# Epstein thermophoresis driven by thermal creep

**Student:** A sphere sits in a gas that is hotter on one side. The claim is that gas creeps along its surface towards the hot side and the sphere drifts towards the cold side. Before I believe a formula, I want the premises.

**Lecturer:** The sphere has radius $a$ and conductivity $k_p$. The gas has conductivity $k_g$, viscosity $\mu$, density $\rho$ and kinematic viscosity $\nu=\mu/\rho$. Far from the sphere the gas is at rest and has a uniform temperature gradient $G\hat{\mathbf z}$ with $G>0$, so $\hat{\mathbf z}$ points towards the hot side. The undisturbed temperature at the sphere's centre is $T_0$. The remaining premises are these:

1. The gas fills all space outside the sphere, no external force acts on gas or sphere, and start-up transients have died out.
2. The gas does not pass through the surface. Along the surface it moves relative to the solid with the creep velocity
$$\mathbf u_s=K\nu\,\frac{\nabla_s T}{T},\qquad K>0,$$
where $\nabla_s$ is the gradient along the surface and $K$ is a pure number.
3. We keep terms of first order in $\epsilon=aG/T_0$.
4. The Knudsen number $\mathrm{Kn}=\lambda/a$, with $\lambda$ the mean free path, tends to zero at a fixed ratio $k_p/k_g$.

We want the velocity $V\hat{\mathbf z}$ of the sphere.

**Student:** Premise 4 looks inconsistent. Creep is itself a rarefaction effect. If $\mathrm{Kn}$ goes to zero, why does creep survive while you drop the temperature jump and the ordinary velocity slip?

**Lecturer:** Compare each with the quantity it corrects. The temperature jump is proportional to $\lambda\,\partial T/\partial r$, hence to $\lambda G$. The temperature differences along the surface are of order $aG$ at fixed $k_p/k_g$. Their ratio is of order $\lambda/a$.

For the slip, let $c$ be the size of the creep velocity. Creep is what sets the gas in motion, so the velocities scale with $c$ and the lengths with $a$. The shear rate is then of order $c/a$, and the slip it causes is of order $\lambda c/a$. Relative to $c$ this is again of order $\lambda/a$. Creep is the leading term in the boundary velocity, and the other two are corrections to it that vanish in the limit.

## What first order in the gradient removes

**Student:** The gas expands where it is hot, it carries heat as it moves, and it has inertia. Where do those go?

**Lecturer:** They go with premise 3. Without a gradient there is no motion, so the gas velocity $\mathbf u$ and $V$ are of first order in $G$. So are $\nabla T$, $\nabla\rho$ and $\nabla p$. Now take the balance equations in turn.

- **Heat.** The transport term $\rho c_p\,\mathbf u\cdot\nabla T$ is a product of two first-order quantities, as is the pressure work $\mathbf u\cdot\nabla p$. Both drop out. The sphere's drift changes its surrounding temperature at the rate $VG$, also of second order. What remains is $\nabla^2T=0$ in the gas and in the sphere.
- **Mass.** In $\partial_t\rho+\mathbf u\cdot\nabla\rho+\rho\nabla\cdot\mathbf u=0$, the first term comes from the drift of the pattern with the sphere and is of order $V|\nabla\rho|$. The first two terms are therefore of second order, which leaves $\nabla\cdot\mathbf u=0$.
- **Momentum.** The inertial term $\rho\,\mathbf u\cdot\nabla\mathbf u$ is of second order, and so is the time derivative that the drift causes. With Newtonian stress the balance is $\mu\nabla^2\mathbf u=\nabla p$.

Variations of $\mu$, $k_g$, $k_p$ and $\nu/T$ multiply quantities that are already of first order, so each takes its value at $T_0$.

**Student:** Then the temperature problem no longer knows about the flow.

**Lecturer:** Correct. We solve it first, and it supplies the boundary velocity for the flow.

## Temperature along the surface

**Lecturer:** Use spherical coordinates centred on the sphere, with $\theta$ measured from $\hat{\mathbf z}$. The imposed field $Gr\cos\theta$ varies as $\cos\theta$. The solutions of Laplace's equation with this angular factor are $r\cos\theta$ and $\cos\theta/r^2$. Outside we need the imposed field at large $r$, and inside we need a finite value at the centre. So write
$$T_{\rm out}=T_0+G\cos\theta\left(r+\beta\frac{a^3}{r^2}\right),\qquad T_{\rm in}=T_0+\gamma\,G\,r\cos\theta .$$

At $r=a$ the temperature is continuous, since the jump has vanished with $\mathrm{Kn}$:
$$1+\beta=\gamma .$$
The normal heat flux is continuous as well. Since $\partial_r(r+\beta a^3/r^2)=1-2\beta$ at $r=a$,
$$k_g(1-2\beta)=k_p\gamma .$$

Insert the first condition into the second: $k_g-2k_g\beta=k_p+k_p\beta$. Hence
$$\beta=\frac{k_g-k_p}{2k_g+k_p},\qquad \gamma=1+\beta=\frac{3k_g}{2k_g+k_p}.$$

**Student:** You guessed the angular form. Could another solution exist?

**Lecturer:** No. The difference $D$ of two solutions would satisfy the same interface conditions and have no imposed gradient. With the undisturbed temperature at the centre fixed at $T_0$, it would also vanish at infinity. Multiply $\nabla\cdot(k\nabla D)=0$ by $D$ and integrate over all space. The interface terms cancel and the term at infinity vanishes, so $\int k|\nabla D|^2\,dV=0$. Thus $D$ is constant, and that constant is zero.

The gradient along the surface is
$$\nabla_sT=\frac1a\frac{\partial T}{\partial\theta}\,\hat{\boldsymbol\theta}=-\gamma G\sin\theta\,\hat{\boldsymbol\theta}.$$
The creep velocity follows from premise 2:
$$\mathbf u_s=-c\sin\theta\,\hat{\boldsymbol\theta},\qquad c=\frac{K\nu\gamma G}{T_0}.$$

**Student:** There is a minus sign, yet you said that the gas creeps towards the hot side.

**Lecturer:** The unit vector $\hat{\boldsymbol\theta}$ points away from the hot pole. Its component along $\hat{\mathbf z}$ is $-\sin\theta$, so the creep velocity has the $z$ component $+c\sin^2\theta$. That is nowhere negative, and the creep does run towards the hot side.

## The flow around a creeping surface

**Student:** Now you need a flow that fits a moving sphere and a creeping surface together.

**Lecturer:** In the frame where the distant gas is at rest, the gas at the surface moves with $V\hat{\mathbf z}+\mathbf u_s$. Because $\hat{\mathbf z}=\cos\theta\,\hat{\mathbf r}-\sin\theta\,\hat{\boldsymbol\theta}$, the conditions at $r=a$ are
$$u_r=V\cos\theta,\qquad u_\theta=-(V+c)\sin\theta .$$

We build the flow from two solutions of the Stokes equations that decay at infinity. With $z=r\cos\theta$, take
$$\mathbf u=A\left(\frac{\hat{\mathbf z}}{r}+\frac{z\,\mathbf r}{r^3}\right)+B\left(\frac{3z\,\mathbf r}{r^5}-\frac{\hat{\mathbf z}}{r^3}\right),\qquad p=p_0+\frac{2\mu A z}{r^3}.$$

**Student:** Show me that this satisfies the equations.

**Lecturer:** Start with the $A$ part. Its divergence is $-z/r^3+z/r^3=0$, because $\nabla\cdot(\mathbf r/r^3)=0$ outside the origin. For the Laplacian, $\hat{\mathbf z}/r$ is harmonic. The other piece is $z\mathbf f$ with $\mathbf f=\mathbf r/r^3=-\nabla(1/r)$, which is harmonic too. The product rule then gives
$$\nabla^2(z\mathbf f)=2\,\partial_z\mathbf f=-2\nabla\,\partial_z\frac1r=2\nabla\frac{z}{r^3}.$$
Multiplied by $\mu A$, this equals $\nabla p$.

The $B$ part is $-B\nabla(z/r^3)$. It is the gradient of a harmonic function, so both its divergence and its Laplacian vanish. It needs no pressure.

In components,
$$u_r=2\left(\frac{A}{r}+\frac{B}{r^3}\right)\cos\theta,\qquad u_\theta=\left(-\frac{A}{r}+\frac{B}{r^3}\right)\sin\theta .$$
The two boundary conditions become
$$\frac{A}{a}+\frac{B}{a^3}=\frac V2,\qquad \frac{A}{a}-\frac{B}{a^3}=V+c .$$
Half the sum of the two gives $A/a$, and half their difference gives $B/a^3$:
$$A=a\left(\frac{3V}{4}+\frac c2\right),\qquad B=-a^3\left(\frac V4+\frac c2\right).$$
By the uniqueness theorem for decaying Stokes flow with prescribed surface velocity, this is the flow.

## The force on the sphere

**Student:** Can I use Stokes drag, $-6\pi\mu aV$, and set it to zero? Then $V=0$ and thermophoresis is gone.

**Lecturer:** Stokes drag belongs to a surface with $c=0$. Here the force has to be computed from the stress of the flow we found. The relevant components are
$$\sigma_{rr}=-p+2\mu\frac{\partial u_r}{\partial r},\qquad \sigma_{r\theta}=\mu\left[r\frac{\partial}{\partial r}\left(\frac{u_\theta}{r}\right)+\frac1r\frac{\partial u_r}{\partial\theta}\right].$$
Inserting the velocity and pressure gives
$$\sigma_{rr}=-p_0-\left(\frac{6\mu A}{r^2}+\frac{12\mu B}{r^4}\right)\cos\theta,\qquad \sigma_{r\theta}=-\frac{6\mu B}{r^4}\sin\theta .$$
In the shear stress the $A$ terms cancel, being $+2\mu A\sin\theta/r^2$ and $-2\mu A\sin\theta/r^2$.

The force along $\hat{\mathbf z}$ is the integral of $\sigma_{rr}\cos\theta-\sigma_{r\theta}\sin\theta$ over the sphere. The constant $p_0$ integrates to zero. Over the full solid angle, $\cos^2\theta$ integrates to $4\pi/3$ and $\sin^2\theta$ to $8\pi/3$. So
$$F=-8\pi\mu A-\frac{16\pi\mu B}{r^2}+\frac{16\pi\mu B}{r^2}=-8\pi\mu A .$$
With the value of $A$,
$$F=-6\pi\mu a\left(V+\frac{2c}{3}\right).$$
For $c=0$ this is Stokes drag. For $V=0$ it is $-4\pi\mu ac$: a sphere held at rest is pushed towards the cold side.

**Student:** One objection remains. A gas with a nonuniform temperature gradient also carries a thermal stress, proportional to $\partial_i\partial_jT$ with a coefficient of order $\mu^2/(\rho T_0)$. That gives a stress of order $\mu\nu G/(aT_0)$. Your viscous stress is of order $\mu c/a$, which is the same. You can't drop it by appeal to small $\mathrm{Kn}$.

**Lecturer:** The estimate is right, so we work out what that stress does. Write it as $\tau_{ij}=\chi\,\partial_i\partial_jT$, with $\chi$ constant at first order. Its divergence is $\chi\,\partial_i\nabla^2T=0$, so it leaves the momentum equation and the flow unchanged. Its force on the sphere is
$$F_\tau=\chi\oint\frac{\partial}{\partial r}\left(\frac{\partial T}{\partial z}\right)dS,\qquad \frac{\partial T}{\partial z}=G+\beta Ga^3\,\frac{1-3\cos^2\theta}{r^3}.$$
The average of $\cos^2\theta$ over the sphere is $1/3$, so the integral vanishes. The thermal stress is present locally and adds no net force.

## The drift velocity

**Lecturer:** In steady drift without an external force, $F=0$. Hence
$$V=-\frac{2c}{3}=-\frac23\,\frac{K\nu G}{T_0}\,\frac{3k_g}{2k_g+k_p}.$$
In vector form, with $\nabla T$ the undisturbed gradient far from the sphere and $T$ its temperature $T_0$ at the centre,
$$\boxed{\;\mathbf v=-\frac{2k_g}{2k_g+k_p}\,K\nu\,\frac{\nabla T}{T}\;}$$

**Student:** Is there a quick way to see the factor $2/3$?

**Lecturer:** Average the creep velocity over the surface. Its $z$ component is $c\sin^2\theta$, and
$$\frac12\int_0^\pi c\sin^2\theta\,\sin\theta\,d\theta=\frac{2c}{3}.$$
The force-free sphere moves with minus the surface average of the creep velocity. Since the creep runs towards the hot side, the drift runs towards the cold side.

**Student:** The radius has dropped out. A larger sphere has more surface on which the gas can creep. Shouldn't it go faster?

**Lecturer:** Look at the force on a sphere held at rest, $-4\pi\mu ac$. It grows in proportion to $a$. The drag coefficient $6\pi\mu a$ grows in the same proportion, and $c$ does not contain $a$. The quotient is independent of the radius.

**Student:** And the conductivity of the sphere?

**Lecturer:** It enters through $\gamma$, which sets the temperature differences along the surface. Three cases follow from the result:

| Conductivities | $V$ in units of $K\nu G/T_0$ |
|---|---|
| $k_p/k_g\to0$ | $-1$ |
| $k_p=k_g$ | $-2/3$ |
| $k_p/k_g\to\infty$, taken after $\mathrm{Kn}\to0$ | $0$ |

In the last case the sphere evens out its surface temperature, and the creep loses its cause.

The plot below shows the force-free drift velocity against $k_p/k_g$ in the limit $\mathrm{Kn}\to0$, with $K$, $\nu$, $G$ and $T_0$ held fixed and absorbed into the unit of velocity. The drift stays directed towards the cold side but weakens steadily as the sphere conducts better. At $k_p=2k_g$ it has half the speed of a nonconducting sphere.

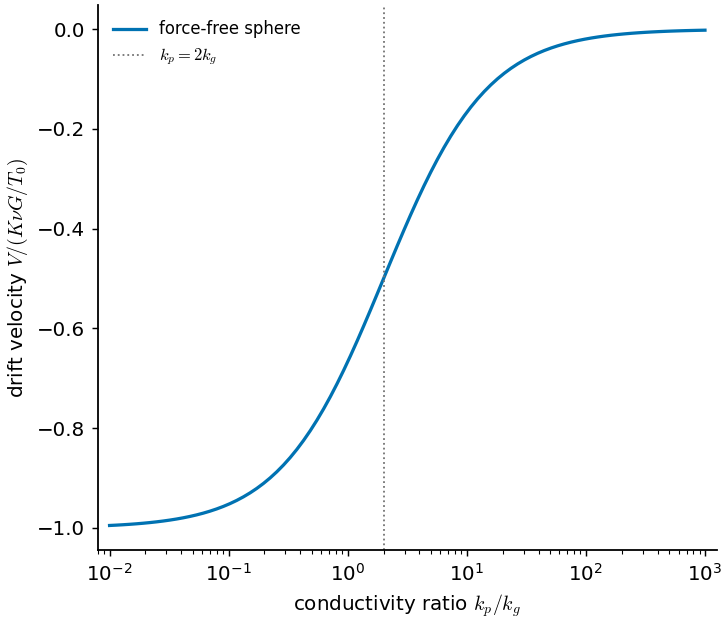

## A photoresist flake above a hotplate

**Student:** Let's try it on a flake of photoresist in the air above a hotplate. Does the warm plate keep the flake from coming down?

**Lecturer:** We treat a model flake, a sphere of diameter 0.02 mm. The plate is at 400 K and a parallel lid, 10 mm above it, is at 300 K. Take a linear temperature profile in still gas and put the flake at mid-height. The undisturbed gradient and temperature there are
$$G=\frac{T_{\rm plate}-T_{\rm lid}}{L},\qquad T_0=\frac{T_{\rm plate}+T_{\rm lid}}{2},$$
which gives 10 K/mm and 350 K. We use the infinite-gas formula in its limit $\mathrm{Kn}\to0$.

The material parameters are assumed for the model:

| Assumed parameter | Value |
|---|---|
| Creep coefficient $K$ | 1.1 |
| Gas viscosity $\mu$ | 2 × 10⁻⁵ kg/(m s) |
| Gas density $\rho$ | 1.0 kg/m³ |
| Gas conductivity $k_g$ | 0.03 W/(m K) |
| Flake conductivity $k_p$ | 0.2 W/(m K) |
| Flake density $\rho_p$ | 1200 kg/m³ |

**Student:** First, is the expansion parameter small?

**Lecturer:** It is $\epsilon=aG/T_0=$ 2.86 × 10⁻⁴. The kinematic viscosity is $\nu=\mu/\rho=$ 20 mm²/s, and the conductivity factor $k_g/(2k_g+k_p)$ is 0.115. The speed is then
$$|V|=\frac{2k_g}{2k_g+k_p}\,K\nu\,\frac{G}{T_0},$$
or **0.145 mm/s**. The gradient points down to the plate, so this drift points up to the lid.

**Student:** Up! So the flake stays off the plate.

**Lecturer:** That speed belongs to a flake without weight. To answer your question, let gravity act on the flake but not on the gas, and hold the flake at rest. From the force law with $V=0$, the upward thermal force is
$$F_T=4\pi\mu ac=6\pi\mu a|V|,$$
where $|V|$ is the force-free drift speed just found. This is 5.47 × 10⁻¹³ N. The weight, with $g=$ 9.81 m/s², is
$$W=\frac{4\pi}{3}a^3\rho_pg,$$
which is 4.93 × 10⁻¹¹ N. The ratio $F_T/W$ is 0.0111.

**Student:** So the weight wins, and when released from rest the model flake starts to fall.

**Lecturer:** Yes. And the size dependence tells you which way to go if you want the balance to change: $F_T$ grows as $a$ and $W$ as $a^3$, so within the same premises $F_T/W$ grows as $1/a^2$ when the sphere is made smaller.